LATERAL PRESSURE THRESHOLD FOR FRACTURE OF A FINE LINE

1. Premises and conventions

Geometry. A long straight line stands on a rigid base. Its height is H, its width is w, and its cross-section is a rectangle. The axis z points up from the base at z = 0 to the top at z = H. The axis x runs across the width, from −w/2 to +w/2. The axis y runs along the line.

Load. A uniform pressure p > 0 acts on the face x = −w/2 and pushes it towards +x. The face x = +w/2 and the top carry no traction. Weight and inertia are left out, so the problem is static.

P1. Nothing depends on y, and the strain along y is zero (plane strain). Forces and energies are counted per unit length of line.

P2. The material is linearly elastic up to fracture. It is a cubic crystal with its cube axes along x, y and z, with C11 > C12 > 0 and C44 > 0.

P3. Slopes are small, so equilibrium is written for the undeformed shape.

P4. Plane cross-sections stay plane and normal to the bent axis. In the law that links bending stress to bending strain, σxx is set to zero.

P5. The base is clamped: displacement and slope of the axis vanish at z = 0. The stress at the base is taken from the beam field derived below.

P6. Fracture is brittle. It starts when the largest principal stress of the beam field reaches the strength σ_f. Thus σ_f is a nominal bending strength, referred to this field.

Signs. Tension is positive. The pressure therefore gives σxx = −p on the loaded face. A prime on a function of z means d/dz; E′ is a modulus, defined in section 3.

2. Shear force and bending moment from equilibrium

Without body forces, the two in-plane equilibrium equations are

∂σxx/∂x + ∂σxz/∂z = 0   (1)
∂σxz/∂x + ∂σzz/∂z = 0   (2)

The conditions on the side faces are

x = −w/2: σxx = −p, σxz = 0
x = +w/2: σxx = 0, σxz = 0

Define three resultants, with all integrals taken over x from −w/2 to +w/2:

N(z) = ∫ σzz dx   (axial force)
V(z) = ∫ σxz dx   (shear force)
M(z) = ∫ x σzz dx   (bending moment)

All three vanish at z = H, because the top is free.

Axial force. Integrate (2) over x. The shear stress vanishes on both faces, so N′ = 0. With N(H) = 0 this gives N = 0 at every height.

Shear force. Integrate (1) over x. The first term gives 0 − (−p) = p, hence

V′ = −p, and with V(H) = 0: V(z) = p(H − z)   (3)

Moment. Multiply (2) by x and integrate over x. Integration by parts gives

∫ x ∂σxz/∂x dx = [x σxz] − ∫ σxz dx = −V

The bracket vanishes because both faces are free of shear. Therefore M′ = V, and with M(H) = 0

M(z) = −p(H − z)²/2   (4)

The magnitude of M grows from the top to the base, where it is pH²/2. This is the total force pH times its mean lever arm H/2. The negative sign means that σzz is weighted towards tension at negative x, on the loaded side.

Equations (3) and (4) follow from equilibrium and the free surfaces. They contain no elastic constant.

3. Bending stress

Let U(z) be the displacement of the axis along x. By P4 the displacements in a section are

u_x = U(z), u_z = −x U′(z)

A uniform axial displacement has been left out because N = 0. The axial strain is

εzz = ∂u_z/∂z = −x U″(z)

The modulus follows from P1, P2 and P4. With εyy = 0 and σxx = 0,

0 = C11 εxx + C12 εzz, so εxx = −(C12/C11) εzz
σzz = C11 εzz + C12 εxx = E′ εzz
E′ = C11 − C12²/C11   (5)

Since C11 > C12 > 0, E′ is positive. The stress is σzz = −E′ x U″, which is linear in x. Its moment is

M = −E′ U″ ∫ x² dx = −E′ U″ w³/12

Eliminate E′U″ between the last two expressions:

σzz = 12 M x/w³

Insert (4):

σzz(x, z) = −6p(H − z)² x/w³   (6)

The modulus has cancelled. At x = −w/2 and z = 0 this gives the base tension

S = 3pH²/w²   (7)

The opposite face at the base carries the compression −S. Each factor in S has a clear source: the moment is pH²/2, and the surface stress of a rectangular section is 6|M|/w².

4. The remaining stresses

P6 concerns principal stresses, so σxz and σxx are needed as well. From (2) and (6),

∂σxz/∂x = −12p(H − z)x/w³

Integrate and require σxz = 0 at x = ±w/2:

σxz = 6p(H − z)(w²/4 − x²)/w³   (8)

Its integral over x is p(H − z), in agreement with (3). From (1) and (8),

∂σxx/∂x = 6p(w²/4 − x²)/w³

Integrate from the loaded face, where σxx = −p:

σxx = −p/2 + p(3w²x/2 − 2x³)/w³   (9)

At x = +w/2 this gives −p/2 + 3p/4 − p/4 = 0, as required. The derivative of σxx is nowhere negative inside the line. Thus σxx rises from −p to 0 and is nowhere positive.

5. Where the largest principal stress lies

Claim: if H/w ≥ √(8/27), no principal stress of the beam field exceeds S.

Use the dimensionless coordinates

r = (H − z)/H, with 0 ≤ r ≤ 1
u = −2x/w, with −1 ≤ u ≤ 1

The loaded face is u = 1 and the base is r = 1. Equations (6) and (8) become

σzz = S r² u
σxz = S (w/2H) r (1 − u²)

In-plane stresses. Both in-plane principal stresses are at most S if the matrix

[ S − σxx   −σxz ]
[ −σxz   S − σzz ]

has no negative eigenvalue. Its diagonal entries are not negative, because σxx ≤ 0 and σzz ≤ S. It remains to show that its determinant is not negative. Since S − σxx ≥ S, it suffices that

S(S − σzz) ≥ σxz²

Division by S² gives the condition

1 − r²u ≥ (w²/4H²) r² (1 − u²)²   (10)

The premise H/w ≥ √(8/27) means w²/4H² ≤ 27/32.

Case u < 0. The left side of (10) is at least 1. The right side is at most 27/32. The condition holds.

Case u ≥ 0. The left side is at least 1 − u. The right side is at most

(27/32)(1 − u)²(1 + u)² = (1 − u) · (27/32)(1 − u)(1 + u)²

The function g(u) = (1 − u)(1 + u)² has the derivative (1 + u)(1 − 3u). Its maximum on the interval is therefore at u = 1/3, where g = 32/27. So the right side is at most 1 − u, and the condition holds.

Stress along y. The shear stresses σxy and σyz vanish, so σyy is itself a principal stress. With εyy = 0,

σyy = C12(εxx + εzz)
σxx + σzz = (C11 + C12)(εxx + εzz)

Hence σyy = k(σxx + σzz), where k = C12/(C11 + C12) lies between 0 and 1. If the sum σxx + σzz is positive, then σyy is smaller than this sum, which is at most σzz ≤ S. If the sum is not positive, σyy is not positive either.

The bound is reached. At x = −w/2 and z = 0 the shear stress is zero and σzz = S. So S is the largest principal stress in the line, and it acts vertically at the foot of the loaded face.

6. Fracture threshold

By (7) the largest principal stress is proportional to p. When p rises slowly from zero, P6 is first met at S = σ_f:

3 p_c H²/w² = σ_f

p_c = σ_f w²/(3H²)   (11)

For p < p_c every principal stress is below σ_f, and the line stays intact under P6. At p = p_c fracture starts at the foot of the loaded face.

Consequences of (11):

a) The threshold depends on the shape through H/w alone. Scaling height and width by the same factor leaves p_c unchanged at fixed σ_f.

b) At fixed height and strength, halving the width divides p_c by 4. At fixed width and strength, doubling the height also divides it by 4.

c) To first order, small relative changes combine as δp_c/p_c = δσ_f/σ_f + 2δw/w − 2δH/H.

d) For a given pressure p, bending fracture is avoided if H < w √(σ_f/(3p)). Within this model, the condition applies together with the aspect-ratio premise of section 5.

e) The total lateral force per unit length at threshold is F_c = p_c H = σ_f w²/(3H).

7. Pressure on part of the face

Let the pressure depend on height, p = p(z). Moment balance about the base gives

|M(0)| = ∫ p(z) z dz, taken from 0 to H

Let a uniform pressure p act on a top band of height b, with no pressure below it. Then

|M(0)| = p b(H − b/2)

The base bending stress is 6|M(0)|/w². Setting it equal to σ_f gives

p_c(b) = σ_f w²/[3b(2H − b)]   (12)

For b = H this returns (11). The force per unit length at this bending threshold is

b p_c(b) = σ_f w²/[3(2H − b)]

As b tends to zero, this force tends to σ_f w²/(6H). That is half of F_c, because the lever arm has doubled from H/2 to H. Equation (12) applies the strength criterion to the base bending stress; it does not describe local stresses under a narrow load.

8. Liquid pressure on both sides

Let the loaded face carry the pressure p₂ + Δ, with Δ > 0 and p₂ ≥ 0. Let the opposite face and the top carry p₂. The stress field is the sum of two parts:

– the beam field with p replaced by Δ,
– the uniform field σxx = σzz = −p₂, σxz = 0.

The second part satisfies (1) and (2) and supplies the common pressure on all exposed faces. It lowers both in-plane principal stresses by p₂. The largest in-plane tension is therefore 3ΔH²/w² − p₂.

The stress along y does not overtake it at threshold. Write S for 3ΔH²/w². Then σyy = k(σxx + σzz), and the sum in brackets is at most S − 2p₂. If S − 2p₂ is positive, σyy is below S − 2p₂ and hence below or equal to S − p₂. Otherwise σyy is not positive, while S − p₂ = σ_f is positive.

The threshold for the pressure difference is thus

Δ_c = (σ_f + p₂) w²/(3H²)   (13)

For p₂ = 0 it reduces to (11). The common pressure raises the threshold because it compresses the line vertically.

9. Deflection and stored energy at threshold

The deflection tests whether P3 is consistent with the threshold. From σzz = −E′xU″ and (6),

U″ = 6p(H − z)²/(E′w³)

Integrate twice with U(0) = U′(0) = 0:

U(z) = p(6H²z² − 4Hz³ + z⁴)/(2E′w³)

At the top,

U(H) = 3pH⁴/(2E′w³)
U′(H) = 2pH³/(E′w³)

Since U″ ≥ 0, the top has the largest slope. Insert p = p_c:

U_c = σ_f H²/(2E′w)   (14)
θ_c = 2σ_f H/(3E′w)   (15)

The largest axial strain at threshold is σ_f/E′. The top slope is 2H/(3w) times this strain.

The work of a slowly rising pressure is half the final pressure times the swept area:

W = (p/2) ∫ U dz = 3p²H⁵/(10E′w³)

The bending energy ∫∫ σzz²/(2E′) dx dz has the same value, which confirms the displacement. At threshold,

W_c = σ_f² w H/(30E′)   (16)

Divided by the cross-sectional area wH, this is σ_f²/(30E′). The energy density at the most stressed point is σ_f²/(2E′). The average is thus 1/15 of the peak.

10. Correction to the linear stress profile

P4 makes σzz linear in x. Full plane elasticity also requires compatible strains:

∂²εxx/∂z² + ∂²εzz/∂x² = ∂²γxz/∂x∂z   (17)

Under plane strain, inversion of the cubic stress–strain law gives

εxx = a σxx + b₁ σzz
εzz = b₁ σxx + a σzz
γxz = σxz/C44

a = C11/(C11² − C12²) = 1/E′
b₁ = −C12/(C11² − C12²)

Add a function f(x) to σzz in (6), and keep (8) and (9). Equilibrium is unchanged, because f does not depend on z. The derivatives needed in (17) are

∂²σzz/∂z² = −12px/w³
∂²σxx/∂x² = −12px/w³
∂²σxz/∂x∂z = +12px/w³

Also, σxx does not depend on z, and the linear part of σzz has no second derivative in x. Equation (17) becomes

−24 b₁ p x/w³ + a f″ = 12px/(C44 w³)

Solve for f″:

f″ = 12pβx/w³
β = (1/C44 + 2b₁)/a = E′/C44 − 2C12/C11

The function f must add no axial force and no moment. An odd function adds no axial force. Write f = (2pβ/w³)(x³ + qx). Zero moment requires

w⁵/80 + q w³/12 = 0, so q = −3w²/20

f(x) = (2pβ/w³)(x³ − 3w²x/20)   (18)

On the loaded face f(−w/2) = −pβ/10. The corrected base tension there is

σzz = 3pH²/w² − βp/10   (19)

The relative change of the base tension is −βw²/(30H²). It vanishes as (w/H)² for slender lines. The corrected field satisfies (1), (2), (17) and the side-face conditions. At the top it meets the free-surface condition in its resultants, and at the base it represents the clamp by its force and moment.

11. Numerical illustration: a silicon fin

The fin has the width w = 10 nm and the height H = 100 nm. Its cube axes lie along x, y and z. The bending strength σ_f = 2 GPa is an assumed parameter. The pressure acts on one face, and the other exposed surfaces are free, as in section 1.

The aspect ratio is H/w = 10, so the premise of section 5 is met. Equation (11) gives

p_c = σ_f w²/(3H²) = 6.67 MPa

The corresponding lateral force per unit length is p_c H = 0.667 N/m.

Equation (11) is plotted against the height H for three widths, with the strength held at σ_f = 2 GPa. Each curve falls to a quarter of its initial value as the height doubles across the plot, and at every height a wider line has a higher threshold. The fin considered here is the right-hand end of the lowest curve.

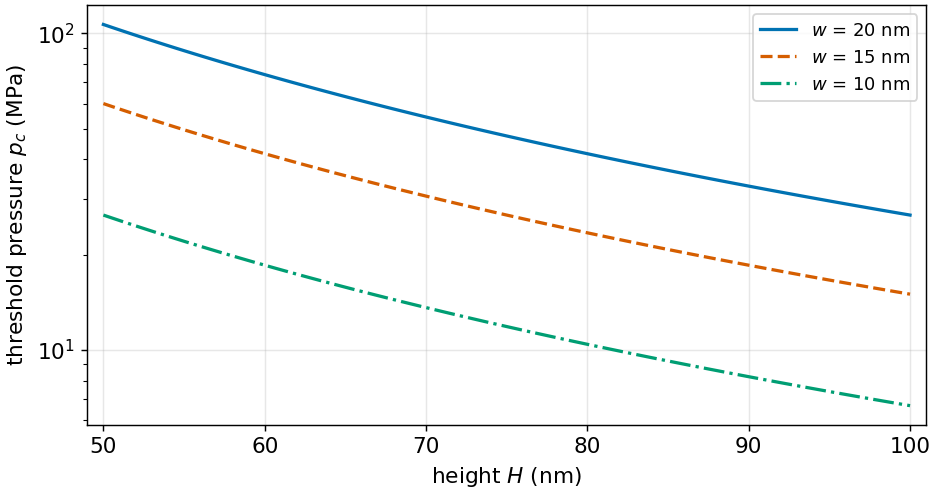

For the deformation, take the compiled silicon constants listed by Oses 2018: C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. Equation (5) gives E′ = 141 GPa. At threshold the model then gives:

largest axial strain: σ_f/E′ = 0.0142
top deflection: U_c = 7.09 nm
top slope: θ_c = 0.0946 rad
stored energy per unit length: W_c = 9.46 × 10⁻¹⁰ J/m

The top slope is below 1/10, which is the sense in which P3 is met here. The factor in (19) is β = 1.00. The cubic stress term lowers the base tension by the fraction 3.3 × 10⁻⁴, which is below 1/1000.

The threshold of this model fin is therefore p_c = 6.67 MPa. It rests on the assumed strength and is proportional to it.